\section{Finite threshold spread in fixed-voltage ageing}

Stressing every transistor of a population at the same gate voltage correlates its threshold shift with its fresh threshold. A closed form obtained by linearising the power law of the shift about the mean threshold treats the fresh spread as small compared with the mean overdrive. This appendix locates that assumption, derives the first correction without it, and evaluates the correction for a model circuit operated at 0.5~V.

\subsection{Premises and the small-spread result}

Consider n-channel transistors with grounded source and a common gate voltage $V_g$. Let $V_0$ be the fresh threshold voltage, with mean $\bar V_0$ and standard deviation $s_0$, and let $D\ge 0$ be the shift after a fixed stress time, so that the aged threshold is $V_0+D$. The mean overdrive is $U=V_g-\bar V_0>0$. Angle brackets denote averages over the population.

Two premises fix the statistics of $D$. First, its conditional mean follows a power law in the fresh overdrive,
\begin{equation}
M(V_0)\equiv\langle D\,|\,V_0\rangle = A\,(V_g-V_0)^g ,\qquad g>0 ,
\label{eq:power}
\end{equation}
where $A$ is the same for all devices. Second, at given $V_0$ the shift is a sum of independent, exponentially distributed steps of mean $h$, whose number is Poisson distributed with mean $M/h$. The second moment of one step is $2h^2$, hence
\begin{equation}
\mathrm{Var}(D\,|\,V_0)=\frac{M}{h}\,2h^2=2hM(V_0).
\label{eq:steps}
\end{equation}

The symbol $m$ denotes the population mean, $m=\langle D\rangle=\langle M\rangle$. The laws of total covariance and total variance then give
\begin{align}
\mathrm{Cov}(D,V_0)&=\mathrm{Cov}(M,V_0),\label{eq:totcov}\\
\mathrm{Var}(V_0+D)&=\mathrm{Var}(V_0+M)+2hm .\label{eq:totvar}
\end{align}
Neither relation requires a small spread. If $M$ is replaced by its tangent at $\bar V_0$, its slope is $-gm/U$, and with
\begin{equation}
r=\frac{gm}{U}
\end{equation}
one obtains the small-spread result
\begin{align}
\mathrm{Cov}(D,V_0)&\simeq-\frac{g m s_0^2}{U}=-r s_0^2,\label{eq:lincov}\\
\mathrm{Var}(V_0+D)&\simeq s_0^2(1-r)^2+2hm .\label{eq:linvar}
\end{align}
The covariance is negative because a device with a low fresh threshold receives a larger overdrive and therefore a larger mean shift.

\subsection{Where the assumption enters}

Write $V_0=\bar V_0+s_0z$, with $\langle z\rangle=0$ and $\langle z^2\rangle=1$, and define
\begin{equation}
\varepsilon=\frac{s_0}{U},\qquad x=\frac{V_g-V_0}{U}=1-\varepsilon z .
\end{equation}
Normalising Eq.~\eqref{eq:power} to the population mean gives
\begin{equation}
M=m\,\frac{x^g}{\langle x^g\rangle}.
\label{eq:norm}
\end{equation}
The tangent approximation replaces $x^g$ by $1-g\varepsilon z$. It acts in three places: it sets $\langle x^g\rangle$ to one, it fixes the covariance of $M$ with $V_0$, and it makes $M$ a linear function of $V_0$, so that no part of $M$ varies independently of a straight line. The step term $2hm$ in Eq.~\eqref{eq:totvar} is untouched, since it contains the population mean itself.

To go beyond the tangent, let the distribution of $z$ be symmetric, with fourth moment $\kappa=\langle z^4\rangle$, and let it be bounded, $|z|\le z_{\max}$, with $\varepsilon z_{\max}<1$. Every device then has a positive overdrive, and the binomial series of $(1-\varepsilon z)^g$ converges uniformly over the population, so it may be averaged term by term.

\subsection{Correction to the covariance}

Odd moments of $z$ vanish, and the two averages needed are
\begin{align}
\langle x^g\rangle&=1+\frac{g(g-1)}{2}\,\varepsilon^2+O(\varepsilon^4),\label{eq:m0}\\
\langle z x^g\rangle&=-g\varepsilon-\frac{g(g-1)(g-2)}{6}\,\kappa\,\varepsilon^3+O(\varepsilon^5).\label{eq:m1}
\end{align}
By Eq.~\eqref{eq:norm}, $\mathrm{Cov}(M,V_0)=m s_0\langle zx^g\rangle/\langle x^g\rangle$. Division of the two series yields
\begin{equation}
\mathrm{Cov}(D,V_0)=-r s_0^2\left[1+c\,\varepsilon^2+O(\varepsilon^4)\right],
\label{eq:cov}
\end{equation}
\begin{equation}
c=\frac{(g-1)\left[(g-2)\kappa-3g\right]}{6}.
\label{eq:c}
\end{equation}
For $g=1$ the coefficient vanishes, as it must for a linear law. For $g>1$ and $\kappa\le 3$ it is negative: if $g\ge2$ the square bracket is at most $3(g-2)-3g=-6$, and if $1<g<2$ both of its terms are negative. At fixed population mean, the finite spread then weakens the covariance.

The sign depends on what is held fixed. Let $m_c$ be the conditional mean shift of a device with $V_0=\bar V_0$, so that $m=m_c\langle x^g\rangle$. The denominator in the covariance then cancels, and
\begin{equation}
\mathrm{Cov}(D,V_0)=-\frac{g m_c s_0^2}{U}\left[1+\frac{(g-1)(g-2)}{6}\,\kappa\,\varepsilon^2+O(\varepsilon^4)\right].
\label{eq:centre}
\end{equation}
For $g>2$ this correction is positive. The two forms describe the same covariance; they differ in the reference shift. The population mean $m$ is used below.

Symmetry is what makes the first correction quadratic. If $\langle z^3\rangle=\gamma\neq0$, Eq.~\eqref{eq:m1} gains the term $g(g-1)\gamma\varepsilon^2/2$, and the square bracket in Eq.~\eqref{eq:cov} becomes $1-(g-1)\gamma\varepsilon/2+O(\varepsilon^2)$. The remaining results keep $\gamma=0$ and a symmetric distribution.

\subsection{Correction to the aged variance}

Split $M$ into its linear regression on $V_0$ and a remainder $Q$:
\begin{equation}
M=m+b\,(V_0-\bar V_0)+Q,\qquad b=\frac{\mathrm{Cov}(M,V_0)}{s_0^2}=-r\left(1+c\,\varepsilon^2\right)+O(\varepsilon^4).
\end{equation}
By construction $Q$ has zero mean and is uncorrelated with $V_0$, so
\begin{equation}
\mathrm{Var}(V_0+M)=s_0^2(1+b)^2+\langle Q^2\rangle .
\label{eq:split}
\end{equation}
The lowest-order part of $Q$ comes from the quadratic term of the binomial series,
\begin{equation}
Q=m\,\frac{g(g-1)}{2}\,\varepsilon^2(z^2-1)+\dots
\end{equation}
The next part is odd in $z$ and of order $\varepsilon^3$, so its product with the leading part averages to zero. Since $\langle(z^2-1)^2\rangle=\kappa-1$ and $m=rU/g$,
\begin{equation}
\langle Q^2\rangle=r^2s_0^2\,q\,\varepsilon^2+O(s_0^2\varepsilon^4),\qquad
q=\frac{(g-1)^2(\kappa-1)}{4},
\label{eq:q}
\end{equation}
where the order of the remainder refers to fixed $r$. Expanding $(1+b)^2$ in Eq.~\eqref{eq:split} and adding the step noise gives
\begin{equation}
\mathrm{Var}(V_0+D)=s_0^2(1-r)^2+2hm+\Delta+O(s_0^2\varepsilon^4),
\end{equation}
\begin{equation}
\Delta=s_0^2\varepsilon^2\left[-2c\,r(1-r)+q\,r^2\right].
\label{eq:delta}
\end{equation}
The first term in $\Delta$ is the changed regression slope, the second is the curvature of the power law. For $g>1$, $\kappa\le3$ and $0<r<1$ the first term is positive and the second is not negative, because $\kappa\ge\langle z^2\rangle^2=1$. To this order, Eq.~\eqref{eq:linvar} therefore underestimates the aged variance.

The same decomposition gives the variance of the shift itself,
\begin{equation}
\mathrm{Var}(D)=r^2s_0^2\left[1+(2c+q)\varepsilon^2\right]+2hm+O(s_0^2\varepsilon^4),
\label{eq:vard}
\end{equation}
which is needed for the correlation coefficient $\rho=\mathrm{Cov}(D,V_0)/\bigl[s_0\sqrt{\mathrm{Var}(D)}\bigr]$.

\subsection{Size of the correction at near-threshold bias}

The model circuit holds its gates at $V_g=$ 0.5~V. Its assumed parameters are a mean fresh threshold of 0.35~V, a fresh spread $s_0=$ 30~mV, an exponent $g=$ 3, a mean shift $m=$ 20~mV and a mean step $h=$ 2~mV. The mean overdrive is then $U=$ 150~mV, which gives $\varepsilon=$ 0.200 and $r=$ 0.400.

For the fresh thresholds, assume a density proportional to $(1-z^2/9)^3$ on $|z|\le3$ and zero outside. Integration of the polynomial confirms $\langle z^2\rangle=1$ and gives $\kappa=27/11$. The largest value of $\varepsilon|z|$ is 0.600, so every device keeps a positive overdrive and the conditions of the expansion are met.

Equations~\eqref{eq:c} and \eqref{eq:q} give $-c=$ 2.18 and $q=$ 1.45. The magnitude of the covariance falls by 8.73\%. In the variance, the slope term of $\Delta$ contributes 37.7~mV$^2$ and the curvature term 8.38~mV$^2$. Their sum, $\Delta=$ 46.1~mV$^2$, is 11.4\% of the aged variance predicted by Eq.~\eqref{eq:linvar}.

Table~\ref{tab:size} compares three evaluations. The column ``tangent'' uses Eqs.~\eqref{eq:lincov} and \eqref{eq:linvar}, with $\mathrm{Var}(D)=r^2s_0^2+2hm$. The column ``corrected'' includes the terms of relative order $\varepsilon^2$ in each moment. The column ``full average'' integrates Eq.~\eqref{eq:norm} numerically over the assumed density, without expansion in $\varepsilon$.

\begin{table}[h]
\centering
\caption{Covariance, aged variance, aged standard deviation and correlation coefficient in the model circuit.}
\label{tab:size}
\begin{tabular}{lccc}
\hline
Quantity & Tangent & Corrected & Full average\\
\hline
$-\mathrm{Cov}(D,V_0)$ (mV$^2$) & 360 & 329 & 332\\
$\mathrm{Var}(V_0+D)$ (mV$^2$) & 404 & 450 & 445\\
Aged standard deviation (mV) & 20.1 & 21.2 & 21.1\\
$-\rho$ & 0.802 & 0.761 & 0.765\\
\hline
\end{tabular}
\end{table}

For both the covariance and the aged variance, the first correction leaves less than one fifth of the error of the tangent result, measured against the full average.

Equation~\eqref{eq:cov} also converts a tolerance into a limit on the fresh spread. If the first correction to the covariance is to stay below a fraction $\tau$, then
\begin{equation}
s_0<U\sqrt{\frac{\tau}{|c|}} .
\end{equation}
With an assumed tolerance $\tau=$ 1\% and the same $U$, $g$ and $\kappa$, the limit is 10.2~mV, below the spread of the model circuit. At fixed $g$, $\kappa$ and $\tau$ this limit is proportional to the overdrive, so lowering the gate voltage towards the mean threshold tightens it in the same proportion.

\subsection{The apparent cancellation of the fresh spread}

The tangent result predicts that the contribution of the fresh spread vanishes at $r=1$, where ageing would compensate every initial difference and leave the step noise $2hm$. At this point the slope term in Eq.~\eqref{eq:delta} is zero, but the curvature term remains:
\begin{equation}
\mathrm{Var}(V_0+M)\big|_{r=1}=q\,\varepsilon^2s_0^2+O(s_0^2\varepsilon^4).
\end{equation}
In the model circuit $r=1$ corresponds to a mean shift $U/g=$ 50~mV. The leading term gives a residual variance of 52.4~mV$^2$, and the full average gives 47.5~mV$^2$. A straight line can cancel the fresh spread because it maps equal threshold differences to equal and opposite shift differences. A curved power law does so to first order about the mean, and the variance left over is that of the quadratic term.

The plot below shows $\mathrm{Var}(V_0+M)$, the aged variance without the step noise, against the mean shift $m$, with $s_0=$ 30~mV, $U=$ 150~mV and $g=$ 3 held fixed. The tangent result touches zero at $r=1$, whereas the corrected result and the full average stay close together and pass through a minimum well above zero.

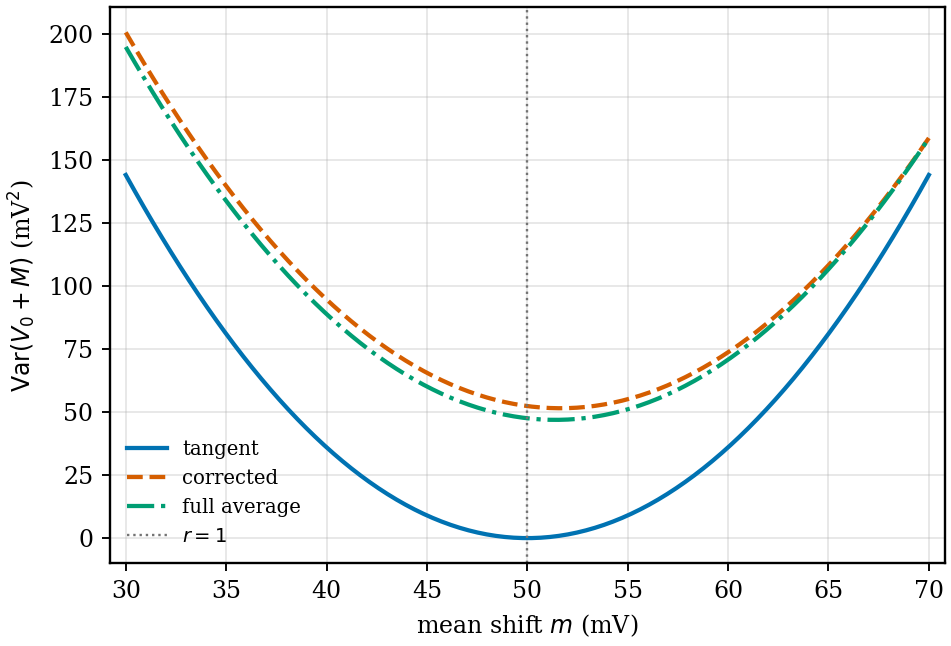

